LOGARITHMIC DOSE COST OF CONTACT YIELD
A self-study guide in seven problems

A die works when all of its M contacts open. Each contact opens when its patch of resist absorbs enough EUV photons, and the number absorbed fluctuates. The problems below turn a target yield into a failure budget for one contact, the budget into a photon number, and the photon number into a dose. Cover each solution until you have written down your own prediction.

MODEL AND CONVENTIONS

• Y is the probability that all M contacts open, with 0 < Y < 1. The failure probability of one contact is q, and p is the largest q that still meets the target Y.
• n is the number of photons absorbed in one contact, and N is its mean.
• A contact fails when n ≤ (1 − δ)N and opens otherwise. The relative margin δ lies between 0 and 1.
• The margin is held fixed: when the dose changes, the resist threshold is reset in proportion to N.
• All contacts have the same N and δ, and their photon counts are independent.
• ln is the natural logarithm. Dose means incident energy per area, averaged over the contact.

PROBLEM 1. THE FAILURE BUDGET OF ONE CONTACT

Find p for given M and Y. Then show that p is close to b = ln(1/Y)/M, and bound the difference.

Stop and predict: if the number of contacts grows tenfold at the same yield, what happens to b?

Solution. It falls to one tenth, because M stands in the denominator. To see where b comes from, multiply the independent probabilities of opening:

Y = (1 − p)^M.

Taking logarithms gives ln(1 − p) = −ln(1/Y)/M = −b, so

p = 1 − exp(−b).

For the bound, write p as the integral of exp(−t) from t = 0 to t = b. On this interval 1 − t ≤ exp(−t) ≤ 1. Integrating all three parts gives

b − b²/2 ≤ p ≤ b.

Replacing p by b therefore overstates the budget by at most b²/2, which is a fraction b/2 of b.

Check with a test array of 50 contacts and Y = 0.9: b = 0.0021072 and p = 0.0021050. The two differ in the direction that the bound requires.

The budget also has a direct meaning. The mean number of failed contacts per die is Mp, and this is at most Mb = ln(1/Y).

PROBLEM 2. FROM DOSE TO A PHOTON COUNT

Photons of wavelength λ arrive on a contact of area A at dose D. The number that arrives is Poisson distributed with mean μ. Each arriving photon is absorbed with probability a, independently of the others. Find the distribution of the absorbed number n and express its mean through D.

Stop and predict: random absorption adds a second source of chance. Does the absorbed count remain Poisson distributed?

Solution. It does. Use the generating function, the mean of z^n. One arriving photon contributes a factor z if it is absorbed and a factor 1 if it is not, so its mean factor is 1 − a + az. For j arriving photons the mean of z^n is (1 − a + az)^j. Now average over the Poisson distribution of j:

⟨z^n⟩ = Σ_j exp(−μ) μ^j (1 − a + az)^j / j!
      = exp[−μ + μ(1 − a + az)]
      = exp[aμ(z − 1)].

This is the generating function of a Poisson distribution with mean aμ. Its power series in z has the probabilities of n as coefficients, so it fixes the distribution. Hence n is Poisson distributed with mean N = aμ.

The energy of one photon is E = hc/λ, and the energy arriving on the contact is DA on average. Therefore μ = DA/E and

N = aDA/E,  or  D = NE/(aA).

At fixed contact area, absorption and wavelength, the dose is proportional to N. Any law for N is then also a law for D.

Stop and predict: the failure threshold lies δN below the mean. How many standard deviations is that?

The variance of a Poisson count equals its mean, so the standard deviation is √N. The distance is δN/√N = δ√N. A larger dose at fixed δ moves the threshold further into the tail. The next problem finds how fast the tail shrinks.

PROBLEM 3. THE TAIL AT FIXED RELATIVE MARGIN

Show that the failure probability q = P(n ≤ (1 − δ)N) obeys

q ≤ exp(−Ng),  with  g = δ + (1 − δ) ln(1 − δ).

Stop and predict: the generating function is known for every z. Which values of z give large weight to low counts?

Solution. Values between 0 and 1 do, because z^n then decreases with n. Take 0 < z < 1 and consider the quantity

z^(n − (1 − δ)N).

When the contact fails, the exponent is zero or negative, so the quantity is at least 1. When the contact opens, the quantity is positive. Its mean is therefore at least q:

q ≤ z^(−(1 − δ)N) ⟨z^n⟩ = exp[N f(z)],

f(z) = z − 1 − (1 − δ) ln z.

Each z gives a valid bound, and the smallest f gives the tightest one. The derivatives are

f′(z) = 1 − (1 − δ)/z,  f″(z) = (1 − δ)/z² > 0.

The minimum lies at z = 1 − δ, which is inside the permitted interval. Inserting it,

f(1 − δ) = −δ − (1 − δ) ln(1 − δ) = −g.

This proves the bound. Its exponent is proportional to N, with a rate g that depends on the relative margin alone.

PROBLEM 4. WHAT THE MARGIN BUYS

Show that g is positive, expand it in powers of δ, and find what halving the margin does to g.

Stop and predict: the distance to the threshold is δ√N standard deviations. If δ is halved, by what factor must N grow to restore that distance? Will the same factor restore Ng?

Solution. Restoring the distance takes a factor of 4. Restoring Ng takes more, as the expansion shows. Differentiate:

dg/dδ = 1 − ln(1 − δ) − 1 = −ln(1 − δ) = δ + δ²/2 + δ³/3 + …

Since g = 0 at δ = 0, integration term by term gives

g = δ²/2 + δ³/6 + δ⁴/12 + … = Σ δ^m/[m(m − 1)],  m = 2, 3, 4, …

Every term is positive, so g > δ²/2 > 0. Halving δ divides the term of order m by 2^m. The first term falls by a factor of 4 and every later term falls by more, so g falls by more than a factor of 4.

For an assumed margin δ = 0.3, the rate is g = 0.05033, while δ²/2 = 0.04500. Halving this margin divides g by 4.24.

PROBLEM 5. THE DOSE LAW

Combine the budget of Problem 1 with the tail of Problem 3. Find a photon number that meets the yield target, and find what it costs to multiply the number of contacts by r.

Stop and predict: the tail is exponential in N and the budget is inversely proportional to M. How does N depend on M?

Solution. It depends on M through a logarithm. Set the tail bound equal to the budget b:

exp(−Ng) = ln(1/Y)/M.

Solving for N gives

N = Λ/g,  Λ = ln[M/ln(1/Y)].

This holds for M > ln(1/Y), which makes Λ positive.

One detail remains. The strict budget is p = 1 − exp(−b), which is slightly smaller than b. A mean count that guarantees the target is therefore

N_s = −ln[1 − exp(−b)]/g.

To compare it with N, use the identity

[1 − exp(−b)]/b = exp(−b/2) · sinh(b/2)/(b/2).

Because sinh x ≥ x for x ≥ 0, the right side is at least exp(−b/2). Taking logarithms,

N ≤ N_s ≤ N + b/(2g).

The simple formula thus falls short of the guaranteed value by at most b/(2g) photons.

Now multiply M by r at fixed Y and δ. Λ grows by ln r, so

ΔN = (ln r)/g.

Each doubling of the number of contacts costs the same number of extra photons per contact, whatever M was before. For the assumed margin this number is 13.8.

Stop and predict: now keep M and tighten the yield from Y to Y′. Which ratio enters the logarithm?

The ratio of the two values of ln(1/Y) enters:

ΔN = (1/g) ln[ln(1/Y)/ln(1/Y′)].

Going from Y = 0.9 to Y′ = 0.99 costs 46.7 absorbed photons per contact at the assumed margin.

PROBLEM 6. IS THE COEFFICIENT 1/g RIGHT?

Problem 3 gave an upper bound on q. A bound could decay more slowly than the true tail, and then the coefficient 1/g would be too large. Take values of N for which k = (1 − δ)N is a positive integer, and enclose q from both sides.

Stop and predict: the tail is a sum over n = k, k − 1, …, 0. Which term is the largest?

Solution. The term n = k is the largest, because below the mean the Poisson probabilities rise with n. Call it P_k = exp(−N) N^k/k!. Going down by j steps multiplies it by

k(k − 1)…(k − j + 1)/N^j ≤ (k/N)^j = (1 − δ)^j.

Summing the geometric series gives

P_k ≤ q ≤ P_k/δ.

For the factorial use Stirling's formula with its bounds:

k! = √(2πk) (k/e)^k exp(θ),  0 < θ < 1/(12k).

Then

P_k = exp[−N + k + k ln(N/k)] exp(−θ)/√(2πk).

With k = (1 − δ)N the first exponent becomes

−N[1 − (1 − δ) + (1 − δ) ln(1 − δ)] = −Ng.

The same rate g appears again. Altogether,

ln(1/q) = Ng + ½ ln(2πk) + C,  ln δ ≤ C ≤ 1/(12k).

Divide by N and let N grow at fixed δ. The logarithm and C grow more slowly than N, so ln(1/q)/N → g.

To connect this with the yield, treat M as continuous and choose it so that a die with this q just meets its target. Problem 1 then gives

M/ln(1/Y) = 1/[−ln(1 − q)].

As q → 0, the ratio −ln(1 − q)/q tends to 1. Hence Λ/N → g. The coefficient 1/g belongs to the Poisson tail itself in the limit of large N, and the bound has not inflated it.

Stop and predict: at finite N, does the square root raise or lower the photon number that is needed?

The upper bound on q is exp(−Ng)/[δ√(2πk)]. When δ√(2πk) > 1, it lies below exp(−Ng). The true tail is then smaller than the simple bound, and the formula N = Λ/g errs on the side of too many photons, apart from the shift of at most b/(2g) found in Problem 5.

PROBLEM 7. A DRAM DIE

A DRAM die has M = 2 × 10¹⁰ storage contacts. All of them must open with probability Y = 0.9. The wavelength is 13.5 nm. The model assumes a relative margin δ = 0.3, an absorbed fraction a = 0.2 and round contacts of diameter 20 nm.

(a) Find the failure budget of one contact.
(b) Find N and the dose.
(c) Check the result by summing the Poisson distribution.
(d) Find the cost of doubling the number of contacts.

Stop and predict: M is enormous. Before calculating, estimate Λ from the natural logarithm of M, and decide whether dividing M by ln(1/Y) raises or lowers it.

Solution.

(a) The budget is

b = ln(1/Y)/M = 5.27 × 10⁻¹².

The mean number of failed contacts per die is then at most ln(1/Y) = 0.105.

(b) The logarithm of M alone is 23.72. Since ln(1/Y) is smaller than 1 here, dividing by it raises the value to

Λ = 25.97.

With g = 0.05033 the formula gives

N = Λ/g = 516 absorbed photons per contact.

The threshold lies δ√N = 6.81 standard deviations below this mean.

For the dose, the photon energy is E = hc/λ = 91.8 eV and the contact area is A = 314 nm². The mean number of arriving photons is N/a = 2580. The dose is

D = NE/(aA) = 12.1 mJ/cm².

This is the dose of the model with its assumed margin, absorption and diameter.

(c) Choose three mean counts for which (1 − δ)N is an integer, and sum the Poisson probabilities from n = 0 up to that integer. The yield follows from Y = (1 − q)^M.

N = 460, threshold 322: q = 6.44 × 10⁻¹², yield 0.879
N = 470, threshold 329: q = 3.85 × 10⁻¹², yield 0.926
N = 520, threshold 364: q = 2.96 × 10⁻¹³, yield 0.994

The first choice misses the target, and the second meets it. The second mean count is 8.9 percent below the formula's N and corresponds to a dose of 11.0 mJ/cm². This is the direction predicted in Problem 6: the square root in front of the exponential makes the true tail smaller than the simple bound. The third choice lies just above the formula's N and exceeds the target.

(d) Stop and predict: does doubling M double the dose?

At fixed contact area it does not. By the dose law the mean count rises by (ln 2)/g = 13.8 photons, which is 2.7 percent of N. The dose rises by the same percentage.

A smaller relative margin δ makes the dose both higher and quicker to rise with the number of contacts, as the three lines for different δ show. The dose D = NE/(aA) is plotted against M on a logarithmic axis, with Y = 0.9, a wavelength of 13.5 nm, a = 0.2 and a contact diameter of 20 nm held fixed. Each line is straight, so every doubling of M adds the same dose at a given margin.

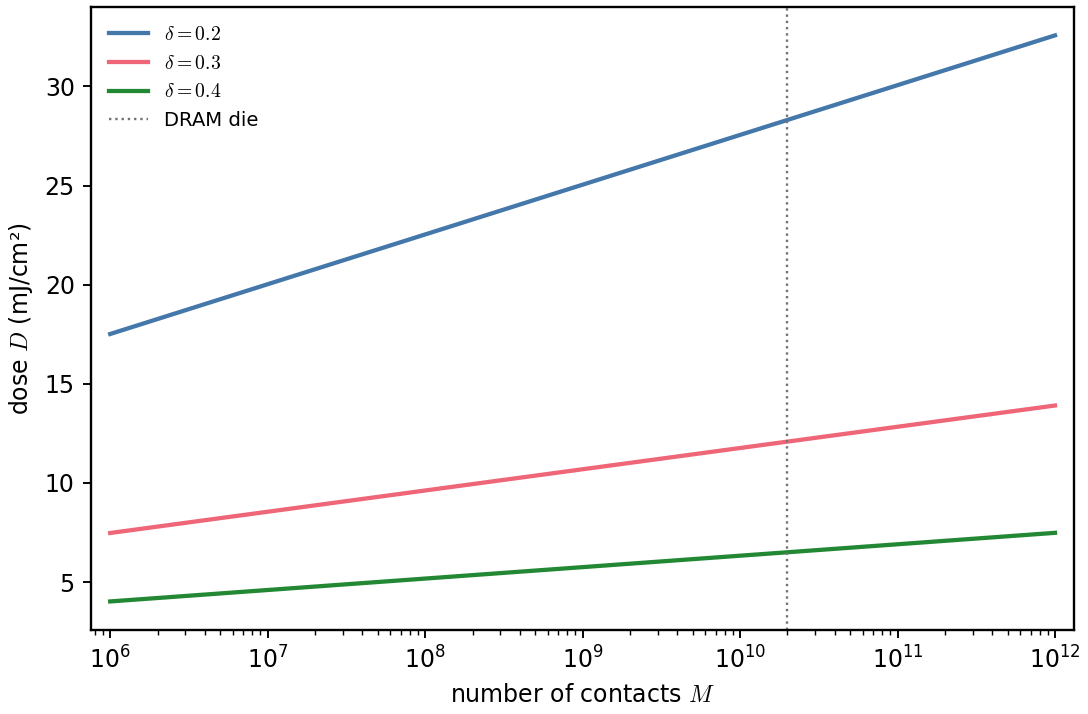

The answer changes if the additional contacts must share the same die area. Let the contacts together cover a fixed fraction F of the die area S, so that A = FS/M. Inserting this into D = NE/(aA) gives

D = E M Λ/(a g F S).

Doubling M now multiplies the dose by 2(1 + (ln 2)/Λ) = 2.053. The factor 2 comes from the smaller area that collects the photons, and the remaining factor comes from the stricter failure budget.

The result for independent contacts with Poisson photon counts and a fixed relative margin is therefore

N ≈ ln[M/ln(1/Y)] / [δ + (1 − δ) ln(1 − δ)].

At fixed contact area, absorption and wavelength, the dose follows the same logarithm.